A fixed-geometry calculation of an electric field gradient gives the quadrupole frequency $\nu_0$ of a rigid unit. Experiment sees a unit in torsion, whose frequency is lowered even at $T=0$ by zero-point motion. One way to recover $\nu_0$ is to take the tangent to the measured curve $\nu(T)$ at some temperature and carry it back to $T=0$. The method has one setting, the temperature of tangency. Its effect is shown here for a model spin-3/2 nucleus in a unit that makes fast harmonic torsions about one axis, with angular frequency $\omega$ and $\hbar\omega/k=72$ K.

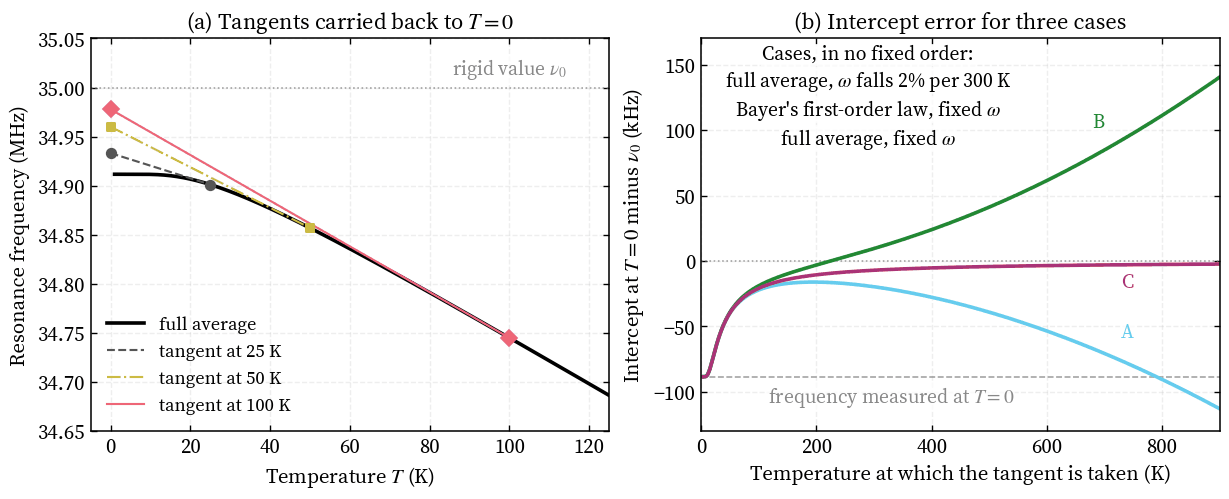

In panel (a) the markers on the left edge climb towards the dotted line as the point of tangency moves up in temperature. The intercept is

$$\nu_{\rm int}(T)=\nu-T\frac{d\nu}{dT},\qquad \frac{d\nu_{\rm int}}{dT}=-T\frac{d^2\nu}{dT^2},$$

so it rises wherever the frequency curve bends downwards. The first expression also shows what the method does to each part of the signal: a term in $T^n$ comes out multiplied by $1-n$. A constant survives, a linear term vanishes, a $1/T$ term is doubled and a $T^2$ term changes sign.

This rule identifies the curves in panel (b). Bayer's first-order law, $\nu=\nu_0(1-\tfrac32\langle\theta^2\rangle)$ with $\theta$ the torsional angle, has at high temperature a linear term and a small quantum remainder proportional to $-1/T$. Its intercept error must therefore die away as $1/T$, as only C does. The full average keeps the whole angular dependence of the field-gradient tensor. For fixed $\omega$ this adds, to leading order, a positive $T^2$ term to the frequency, which the tangent turns into a growing deficit: curve A.

The maximum of A is thus an inflection point of $\nu(T)$, lying beyond the temperature range of panel (a). Write the two leading errors as $-2d/T-cT^2$, with $d,c>0$. They are stationary when $d=cT^3$, where the quantum part is twice the $T^2$ part. Since C contains only the quantum part, it should lie at two thirds of A's depth directly above that maximum. The two curves can be read there to check it.

Curve B adds a softening of $\omega$ by 2% per 300 K. In the classical regime $\langle\theta^2\rangle\propto T/\omega^2$, so at 300 K the linear torsional shift of 738 kHz grows by about 4%, or 30 kHz. The extra lowering of the frequency goes as $T^2$, and the tangent returns it as an extra *rise* of the intercept. The vertical gap between A and B at 300 K has this size; at 600 K it is nearly four times as large.

The setting therefore works between two limits. Too low a temperature leaves the tangent in the quantum regime, and in the limit it returns merely the zero-temperature frequency, the dashed line in panel (b). Too high a temperature amplifies whatever curvature the classical regime contains. Follow A to its second meeting with the dashed line: beyond that temperature, the extrapolation is worse than no extrapolation at all.

Between these limits, a stable intercept and a correct one are different things. A is insensitive to the setting at its maximum, yet still misses $\nu_0$ there. B gives $\nu_0$ exactly where it crosses zero, but only because errors of opposite sign cancel, and it passes through that point with a finite slope. In an experiment the zero line is unknown and only the shape of the intercept curve is available. It is still worth plotting: a rise that steepens at high temperature, as in B, reveals a net negative $T^2$ term in the frequency, and a steepening fall a positive one. The sign alone does not name the cause, since an anharmonic torsional well or a field gradient that drifts with temperature can contribute the same power of $T$ as a softening mode.